Pressure deflection of a prestressed rectangular pellicle

A pellicle is modelled as a thin film of thickness t, clamped to a rigid rectangular frame of inner width b and inner length a. A pressure difference p across the film bows it towards the side of lower pressure. The aim is the relation between p and the deflection w₀ at the centre of a long pellicle, including the extra tension that the deflection creates.

1. Premises and conventions

The x axis runs across the width, from −b/2 to b/2. The y axis runs along the length, and z points towards the lower pressure. Displacements are measured from the flat, clamped film at p = 0. In that state the film carries the same tensile stress σ₀ > 0 along x and along y, uniform through the thickness.

The derivation uses five premises.

(a) The film is long: near its centre the displacements do not depend on y, and there is no displacement along y. The displacements are then u(x) along x and w(x) along z.

(b) The slopes are small, w′² ≪ 1, where a prime denotes d/dx. The in-plane gradient u′ is of the order of w′². Terms of higher order are dropped.

(c) The film responds to additional strain as a linear, isotropic elastic solid with Young's modulus E and Poisson ratio ν. The stress component normal to the film is set to zero in Hooke's law.

(d) The film is a membrane, so its bending stiffness is set to zero. Section 8 restores it.

(e) The frame does not move: u = w = 0 at x = ±b/2.

The full width is b. A formula written with the half-width has different coefficients.

2. Strain and stress

An element of initial length dx acquires the length

√[(1 + u′)² + w′²] dx.

Expanding the root and keeping the terms of order w′² gives the additional strain along x,

ε = u′ + w′²/2.     (1)

By premise (a) the additional strain along y is zero. Let Δσx and Δσy be the stresses added to σ₀. Hooke's law reads

ε = (Δσx − ν Δσy)/E,
0 = (Δσy − ν Δσx)/E.

The second line gives Δσy = ν Δσx. Inserting this into the first gives ε = (1 − ν²)Δσx/E. With the plane-strain modulus

M = E/(1 − ν²),     (2)

the total stresses are

σx = σ₀ + Mε,  σy = σ₀ + νMε.     (3)

The factor 1 − ν² thus comes from the suppressed contraction along the length. The tension per unit length along y is N = tσx.

3. Equilibrium

Consider a strip of unit length along y. For virtual displacements δu and δw that vanish at the frame, the internal virtual work equals the work of the pressure:

∫ N δε dx = ∫ p δw dx,  δε = δu′ + w′ δw′.

Both integrals run from −b/2 to b/2. Integration by parts removes the derivatives from δu and δw, and the boundary terms vanish because the frame is fixed. The result is

∫ N′ δu dx + ∫ [(N w′)′ + p] δw dx = 0.

Since δu and δw are arbitrary and independent, each coefficient must vanish:

N′ = 0,     (4)
(N w′)′ + p = 0.     (5)

Equation (4) makes the tension uniform across the width. Equation (5) then becomes

N w″ = −p.     (6)

4. Shape of the film

For uniform p, two integrations of (6) with w(±b/2) = 0 give

w(x) = (p/2N)(b²/4 − x²).

The central deflection is w₀ = pb²/(8N). The shape and the load are therefore

w(x) = w₀(1 − 4x²/b²),     (7)
p = 8N w₀/b².     (8)

Equation (8) is not yet the load law, because N itself depends on w₀.

5. Stretch and the load law

Since N is uniform, (3) makes ε uniform as well. Integrating (1) over the width gives

bε = u(b/2) − u(−b/2) + (1/2)∫ w′² dx.

The first two terms vanish at the frame. From (7), w′ = −8w₀x/b², and the integral of x² over the width is b³/12. Hence

bε = (1/2)(64w₀²/b⁴)(b³/12) = 8w₀²/(3b),

ε = 8w₀²/(3b²).     (9)

An in-plane displacement that satisfies (1) and the clamping conditions does exist. Integrating u′ = ε − w′²/2 gives

u(x) = [8w₀²/(3b²)] x (1 − 4x²/b²),

which vanishes at both edges. The parabola (7) with this u(x) therefore solves both equilibrium equations within the stated premises.

Inserting N = t(σ₀ + Mε) and (9) into (8) gives the load law

p = 8σ₀t w₀/b² + 64E t w₀³/[3(1 − ν²)b⁴].     (10)

The first term is the resistance of the prestress. The second is the resistance of the tension created by stretching.

The energy balance yields the same law. Per unit length along y, the energy stored relative to the flat state is

U = bt(σ₀ε + Mε²/2),

and the volume swept by the film is

V = ∫ w dx = 2bw₀/3.

The stress σy does no work, because there is no additional strain along y. In a slow increase of load dU = p dV, so

p = (dU/dw₀)/(dV/dw₀) = [bt(σ₀ + Mε)·16w₀/(3b²)]/(2b/3) = 8t(σ₀ + Mε)w₀/b².

With (9) this is (10).

6. From linear to cube-root response

The two terms of (10) are equal at the deflection

w_c = b √[3(1 − ν²)σ₀/(8E)].     (11)

This deflection does not depend on the thickness. There Mε = σ₀, so stretching has doubled the tension. The corresponding pressure is twice the first term of (10):

p_c = 16σ₀t w_c/b² = 4√6 (t/b) σ₀^(3/2)/M^(1/2).     (12)

With η = w₀/w_c and q = p/p_c, the load law becomes

η³ + η = 2q.     (13)

The left side increases strictly with η, so each q > 0 has one real solution, and it is positive. To find it, set η = (2/√3) sinh θ. The identity 4 sinh³θ + 3 sinh θ = sinh 3θ turns (13) into

[2/(3√3)] sinh 3θ = 2q.

Therefore

w₀ = (2w_c/√3) sinh[(1/3) arsinh(3√3 p/p_c)].     (14)

At low pressure the cubic term of (13) vanishes faster than the linear one, and η → 2q. In the original variables,

w₀ → pb²/(8σ₀t)  for p/p_c → 0.     (15)

At high pressure the cubic term dominates, and η → (2q)^(1/3), or

w₀ → b [3pb/(64Mt)]^(1/3)  for p/p_c → ∞.     (16)

Both terms on the left of (13) are positive, so η < 2q and η < (2q)^(1/3) for every q > 0. Each limiting law thus overestimates the deflection given by (10). The prestress has dropped out of (16): in that limit the deflection is set by the stretching stiffness Mt.

The passage between the limits is described by the local exponent n = d ln w₀/d ln p. Differentiating (13) gives

d ln p/d ln w₀ = (η + 3η³)/(η + η³),

and therefore

n = (1 + η²)/(1 + 3η²).     (17)

The exponent falls steadily from 1 to 1/3 as η grows. At p = p_c it equals 1/2. The two limiting laws, extended towards each other, meet where 2q = (2q)^(1/3), which is at p = p_c/2. The pressure at which the two terms of (10) are equal is thus twice the pressure at which the asymptotes cross.

The passage from the linear law (15) to the cube-root law (16) is plotted on logarithmic axes as η = w₀/w_c against q = p/p_c, so that the film's dimensions, prestress and elastic constants enter only through the two scales. The solution (14) stays below both limiting laws and approaches one at each end. The limiting laws cross to the left of the marked pressure p = p_c.

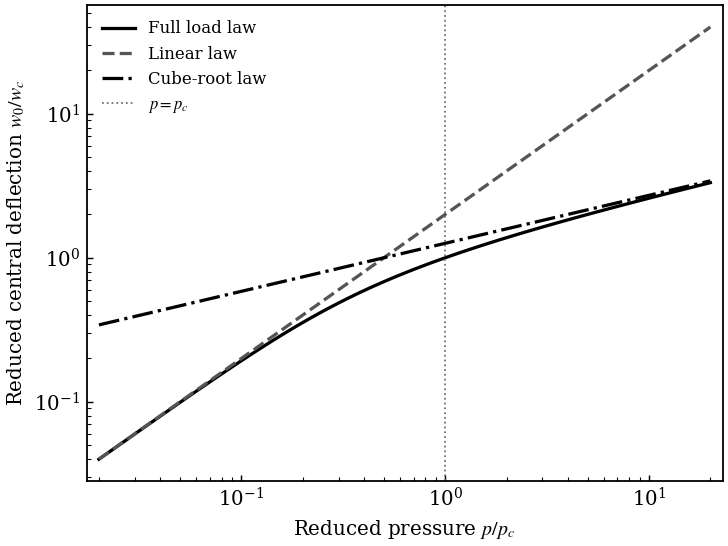

7. Effect of finite slope

The small-slope premise can be checked by keeping the rotation of the film in full. Pressure acts along the local normal, so it has no component along the film and the tension T per unit length along y is uniform. Normal equilibrium requires T/R = p, where R is the radius of curvature. Uniform T and p make R uniform, and the cross-section is a circular arc.

Let φ be the half-angle of the arc. Then

b = 2R sin φ,  w₀ = R(1 − cos φ) = (b/2) tan(φ/2).

Define τ = tan(φ/2) = 2w₀/b. With sin φ = 2τ/(1 + τ²), normal equilibrium gives

p = 2T sin φ/b = 4Tτ/[b(1 + τ²)].     (18)

The arc has the length 2Rφ = bφ/sin φ. Its relative elongation is

e = φ/sin φ − 1 = (1 + τ²)(arctan τ)/τ − 1 = 2τ²/3 − 2τ⁴/15 + … .     (19)

The leading term equals (9). The elastic law is now taken as T = t(σ₀ + Me), with force referred to the initial thickness. Inserting it into (18) and expanding gives

p = (8tw₀/b²)[σ₀(1 − τ² + …) + (2Mτ²/3)(1 − 6τ²/5 + …)].     (20)

The relative corrections to the two terms of (10) thus begin with −τ² and −6τ²/5. For the same deflection, the arc needs a slightly lower pressure when τ² ≪ 1.

8. Effect of the clamped edge

A membrane meets the frame at a finite angle, whereas a clamped plate has w′ = 0 there. To restore the bending stiffness, add the strain −ζw″ at height ζ above the midplane. Its contribution to the virtual work is ∫ D w″ δw″ dx, with

D = M ∫ ζ² dζ = Mt³/12,

where ζ runs from −t/2 to t/2. The uniform prestress contributes no bending moment. Equation (4) is unchanged, and (6) becomes

D w⁗ − N w″ = p.     (21)

Let κ = √(N/D). The even solution with w = w′ = 0 at both edges is

w(x) = (p/2N)(b²/4 − x²) − [pb/(2Nκ)] [cosh(κb/2) − cosh(κx)]/sinh(κb/2).     (22)

The parabola supplies the load p in (21), and the hyperbolic term solves the homogeneous equation. At x = b/2 the slope −pb/(2N) of the parabola is cancelled by the slope of the hyperbolic term. Setting x = 0 and using (cosh s − 1)/sinh s = tanh(s/2) gives

w₀ = (pb²/8N)[1 − (4/κb) tanh(κb/4)].     (23)

At a given tension, bending therefore lowers the central deflection by a fraction smaller than 4/(κb). Stretching can only raise the tension, so N ≥ σ₀t and κ ≥ √(12σ₀/M)/t. The fraction is then bounded by

4/(κb) ≤ (2t/b) √[M/(3σ₀)].     (24)

The membrane premise is thus controlled by t/b together with the ratio of modulus to prestress.

9. Effect of finite length

The premise of a long film can be tested in the linear regime. The stretch is of second order in w, so to first order the tension remains σ₀t in both directions. Vertical equilibrium of the rectangle is then

σ₀t(∂²w/∂x² + ∂²w/∂y²) = −p,     (25)

with w = 0 on all four edges. The strip solution satisfies (25) and vanishes on the long edges, but not on the short edges y = ±a/2. Its expansion in functions that vanish on the long edges is

(b²/4 − x²)/2 = (4b²/π³) Σ (−1)ʲ cos(k_j x)/(2j + 1)³,

with k_j = (2j + 1)π/b and j = 0, 1, 2, … . Each product cos(k_j x) cosh(k_j y) satisfies Laplace's equation. Subtracting from each term of the strip solution the same term multiplied by cosh(k_j y)/cosh(k_j a/2) cancels w on the short edges and leaves (25) satisfied. At the centre,

w₀ = (pb²/8σ₀t){1 − (32/π³) Σ (−1)ʲ/[(2j + 1)³ cosh((2j + 1)πa/(2b))]}.     (26)

The terms of the sum alternate in sign and decrease in magnitude. The sum is therefore positive and smaller than its first term. In the linear regime, the relative shortfall from the strip result is smaller than

(32/π³)/cosh(πa/(2b)).     (27)

This bound decays exponentially with the aspect ratio a/b. Beyond the linear regime, (10) rests on premise (a) itself.

10. Numerical illustration

Take a model silicon nitride pellicle with prestress σ₀ = 200 MPa, thickness t = 50 nm, width b = 10 mm and length a = 50 mm. The pressure difference is p = 500 Pa. The elastic constants are assumed parameters of the model: E = 250 GPa and ν = 0.25. The results below are therefore those of the model film.

Equation (2) gives M = 267 GPa. The crossover values from (11) and (12) are

w_c = 0.168 mm,  p_c = 268 Pa.

The load is q = p/p_c = 1.86, above the crossover. Equation (14) gives η = 1.34, and the central deflection is

w₀ = 0.224 mm.

The linear law (15) alone would give 0.625 mm, and the cube-root law (16) alone 0.260 mm. Both exceed the solution of the full load law, as the inequalities of Section 6 require. The local exponent (17) is n = 0.438.

The additional strain from (9) is ε = 0.00134. By (3), the stress across the width rises to σx = 557 MPa, and the stress along the length to σy = 289 MPa.

The three checks can now be evaluated:

• Finite slope: at this deflection the arc formula, (18) with (19), requires a pressure lower than p by the fraction 0.0023.
• Clamped edge: by (24), bending lowers the deflection at given tension by a fraction smaller than 2.1 × 10⁻⁴.
• Finite length: by (27), the shortfall in the linear regime is a fraction smaller than 8.0 × 10⁻⁴.

For this model pellicle, a pressure difference of 500 Pa thus produces a central deflection of 0.224 mm, with stretching supplying the larger part of the tension.